# Optimum plasma time when ions etch the growing film

## The model on the board

**Student:** My film is gallium nitride, grown in cycles. A gallium precursor adsorbs, I purge, and a plasma of hydrogen and nitrogen turns the adsorbed layer into nitride. That conversion runs out of adsorbed precursor. Why shouldn't I leave the plasma on for as long as I like?

**Lecturer:** Suppose that the plasma has a second job. Let us treat a model film in which ions from the same plasma remove nitride while the conversion proceeds, and see what a long plasma step does to its thickness. Write $t$ for the plasma time in one cycle and $G(t)$ for the net thickness change per cycle, positive for growth. We need two premises, one for the gain and one for the loss.

For the gain, let $\theta(t)$ be the fraction of the adsorbed layer not yet converted. Each unconverted site has the same constant chance per unit time, $1/\tau$, of being converted:

$$\frac{d\theta}{dt}=-\frac{\theta}{\tau},\qquad \theta(0)=1,\qquad\text{so}\qquad \theta(t)=e^{-t/\tau}.$$

If full conversion adds a thickness $g_0$, the gain is $g_0(1-e^{-t/\tau})$.

For the loss, take a constant ion flux and a constant yield of removed nitride per ion. The film then recedes at a constant rate $r>0$, a thickness per time, and the loss is $rt$. Together,

$$G(t)=g_0\left(1-e^{-t/\tau}\right)-rt,\qquad t\ge 0.$$

**Student:** You subtract $rt$ from the first instant. What is there to etch before anything has been converted?

**Lecturer:** The nitride from earlier cycles. I assume that it is thick enough to last through the step, that the adsorbed layer does not shield it, and that the ions do not remove unconverted precursor. I also assume that each precursor dose restores the same convertible amount $g_0$. The claim to prove is this: if $r\tau<g_0$, then $G$ has one maximum, at

$$t^*=\tau\ln\frac{g_0}{r\tau},\qquad G(t^*)=g_0-r\tau\left[1+\ln\frac{g_0}{r\tau}\right],$$

where $\ln$ is the natural logarithm.

## First derivation: balance the rates

**Student:** Then differentiate and set the result to zero.

**Lecturer:** Yes, and read the derivative as a balance:

$$G'(t)=\frac{g_0}{\tau}e^{-t/\tau}-r.$$

The first term is the rate at which conversion adds film, and the second is the rate at which ions remove it. They are equal when

$$e^{-t^*/\tau}=\frac{r\tau}{g_0},\qquad\text{that is,}\qquad t^*=\tau\ln\frac{g_0}{r\tau}.$$

This time is positive precisely when $r\tau<g_0$.

**Student:** A zero derivative could also mark a minimum. And even a local maximum might lose to some other time.

**Lecturer:** Look at the sign of $G'$ on each side. The gain rate falls strictly with time, while the loss rate stays put. Hence $G'>0$ for $0\le t<t^*$ and $G'<0$ for $t>t^*$. The function climbs all the way to $t^*$ and descends ever after, so the maximum is global and unique. The curvature agrees:

$$G''(t^*)=-\frac{g_0}{\tau^2}e^{-t^*/\tau}=-\frac{r}{\tau}<0.$$

For the height, insert $e^{-t^*/\tau}=r\tau/g_0$ into $G$:

$$G(t^*)=g_0\left(1-\frac{r\tau}{g_0}\right)-r\tau\ln\frac{g_0}{r\tau}
=g_0-r\tau\left[1+\ln\frac{g_0}{r\tau}\right].$$

Since $G(0)=0$ and $G$ climbs from there to $t^*$, this height is positive.

**Student:** What if $r\tau\ge g_0$?

**Lecturer:** Then $G'(t)<0$ for every $t>0$. Etching wins from the start, and no plasma time gives net growth.

## Second derivation: an inequality, with no derivative of $G$

**Student:** I'd trust it more if it came out without hunting for a stationary point.

**Lecturer:** Then use the unconverted fraction as the variable instead of time. With $\theta=e^{-t/\tau}$ we have $t=-\tau\ln\theta$, and $0<\theta\le 1$ covers all plasma times:

$$G=g_0-g_0\theta+r\tau\ln\theta.$$

Now scale the fraction by setting $u=g_0\theta/(r\tau)$. Then $g_0\theta=r\tau u$ and $\ln\theta=\ln u-\ln\dfrac{g_0}{r\tau}$, which gives

$$G=g_0-r\tau u+r\tau\ln u-r\tau\ln\frac{g_0}{r\tau}.$$

Add and subtract $r\tau$, and collect the terms that contain $u$:

$$G=\underbrace{g_0-r\tau\left[1+\ln\frac{g_0}{r\tau}\right]}_{\text{independent of time}}-\;r\tau\,\bigl(u-1-\ln u\bigr).$$

**Student:** So everything hangs on the last bracket. Why can't it be negative?

**Lecturer:** Write it as an integral:

$$u-1-\ln u=\int_1^u\left(1-\frac1s\right)ds.$$

For $u>1$ the integrand is positive between the limits. For $0<u<1$ the integrand is negative, but the integral runs backwards, so the result is again positive. The bracket vanishes at $u=1$ and nowhere else. Therefore $G$ never exceeds the time-independent part, and it reaches that value when $u=1$, or

$$\theta=\frac{r\tau}{g_0},\qquad t=\tau\ln\frac{g_0}{r\tau}=t^*.$$

**Student:** And where did the condition $r\tau<g_0$ go?

**Lecturer:** It decides whether $u=1$ can be reached after a positive time. The fraction $\theta$ starts at 1 and decreases, so $u$ starts at $g_0/(r\tau)$ and decreases. It passes through 1 at a positive time if and only if it starts above 1.

This route also gives the price of bad timing. Put $t=t^*+\delta$ with $t\ge0$. Then $u=e^{-\delta/\tau}$, and the shortfall is

$$G(t^*)-G(t^*+\delta)=r\tau\left(e^{-\delta/\tau}-1+\frac{\delta}{\tau}\right).$$

## Numbers, and more objections

**Student:** Give me numbers.

**Lecturer:** For the model film I assume $g_0=$ 0.06 nm, $\tau=$ 3 s and $r=$ 0.0015 nm/s. Then $r\tau=$ 0.00450 nm, which is below $g_0$, and the optimum is $t^*=$ 7.77 s. These results belong to the model, since all three parameters are assumed.

| Plasma time | Time (s) | Net growth per cycle (nm) |
|---|---|---|
| $t^*/2$ | 3.89 | 0.0377 |
| $t^*$ | 7.77 | 0.0438 |
| $2t^*$ | 15.5 | 0.0364 |

**Student:** But the curve is flat at $t^*$. Isn't that saturation?

**Lecturer:** Saturation means that $G$ approaches a finite plateau as the plasma time grows. Here the slope vanishes at one instant and then tends to $-r$. The gain stays below $g_0$ while the loss grows without bound, so $G\to-\infty$ within the model's premises. From $t=g_0/r$ onwards, which is 40 s here, each cycle removes more nitride than it adds. The conversion saturates, but the net growth does not.

The gain levels off as the plasma time grows, whereas the loss keeps rising in a straight line. The plot shows both, with their difference $G(t)$, for $g_0=$ 0.06 nm, $\tau=$ 3 s and $r=$ 0.0015 nm/s. The net growth peaks at $t^*$, declines while the gain is nearly flat, and reaches zero where gain and loss meet.

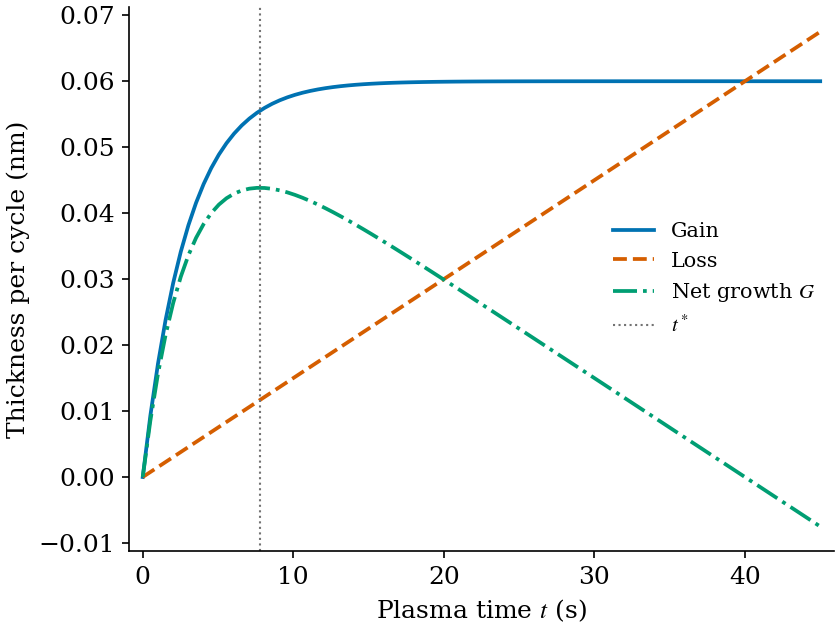

**Student:** If I can't hit $t^*$, I'll stop early to be safe.

**Lecturer:** Check that against the shortfall. For an error of size $\delta$, with $0<\delta\le t^*$, stopping early costs more than stopping late by

$$2r\tau\left(\sinh\frac{\delta}{\tau}-\frac{\delta}{\tau}\right)>0,$$

because the power series of $\sinh x$ is $x$ plus positive terms for $x>0$. In our model, stopping one $\tau$ early costs 0.00323 nm per cycle, and stopping one $\tau$ late costs 0.00166 nm.

**Student:** At the optimum some precursor is still unconverted. Surely that means I stopped too soon?

**Lecturer:** The unconverted fraction at $t^*$ is $r\tau/g_0$, here 0.0750. Converting more of it would add film more slowly than the ions remove it. For net thickness, that is a losing trade.

**Student:** Then slower conversion must call for a longer plasma step.

**Lecturer:** That depends on the etch rate. At fixed $g_0$ and $r$,

$$\frac{\partial t^*}{\partial\tau}=\ln\frac{g_0}{r\tau}-1.$$

The optimum moves later with increasing $\tau$ if $g_0>e\,r\tau$, as in our model. For $r\tau<g_0<e\,r\tau$ it moves earlier, because the conversion rate then falls to the etch rate sooner.

**Student:** And if I halve the etch rate, do I double the time?

**Lecturer:** No, you add $\tau\ln2$, which is 2.08 s here. The height responds as

$$\frac{\partial G(t^*)}{\partial r}=-\tau\left[1+\ln\frac{g_0}{r\tau}\right]+\tau=-t^*.$$

A small reduction in $r$ thus raises the best growth per cycle by that reduction times the plasma time.

**Student:** Suppose I care about thickness per hour, not thickness per cycle.

**Lecturer:** Then you maximise a different quantity, $G(t)/(t+t_d)$, where $t_d>0$ is the fixed duration of the other steps. For $r\tau<g_0$ this ratio is zero at $t=0$, positive for some times and negative for long ones, so its maximum is at a positive time with $G>0$. There the derivative of the ratio vanishes, which requires

$$G'(t)=\frac{G(t)}{t+t_d}>0.$$

We found that $G'$ is positive before $t^*$ and not after it. The best time for throughput is therefore shorter than $t^*$.

## What each route assumes

**Student:** Both derivations started from the same $G(t)$. In what sense are they independent?

**Lecturer:** They share the model and differ in the proof. The shared premises are:

- one conversion time constant $\tau$ for all sites;
- a constant etch rate $r$ throughout the plasma step;
- nitride available to etch at all times, with no shielding by the adsorbed layer and no ion removal of unconverted precursor;
- the same convertible amount $g_0$ at the start of every plasma step.

**The rate balance** assumes that $G$ is differentiable. To establish a single maximum, it uses a gain rate that is continuous, falls strictly, starts above $r$ and ends below $r$. Any gain curve with those properties has one optimum, where the two rates cross. The exponential enters when we solve for $t^*$ and for the height.

**The inequality** needs neither a derivative of $G$ nor a separate test for a maximum. It assumes the exponential from its first line, because that is what turns the linear loss $rt$ into a logarithm of $\theta$. It also uses the positivity of $u-1-\ln u$ for $u\ne1$, which we proved by an integral. In return, it gives the exact shortfall at every other plasma time.

**Student:** So if my conversion isn't exponential, I keep the balance of rates and lose the logarithm.

**Lecturer:** Provided your gain rate still falls strictly through $r$, yes. You would then solve "gain rate equals $r$" with your own gain curve, and the height would follow by inserting that time into gain minus loss.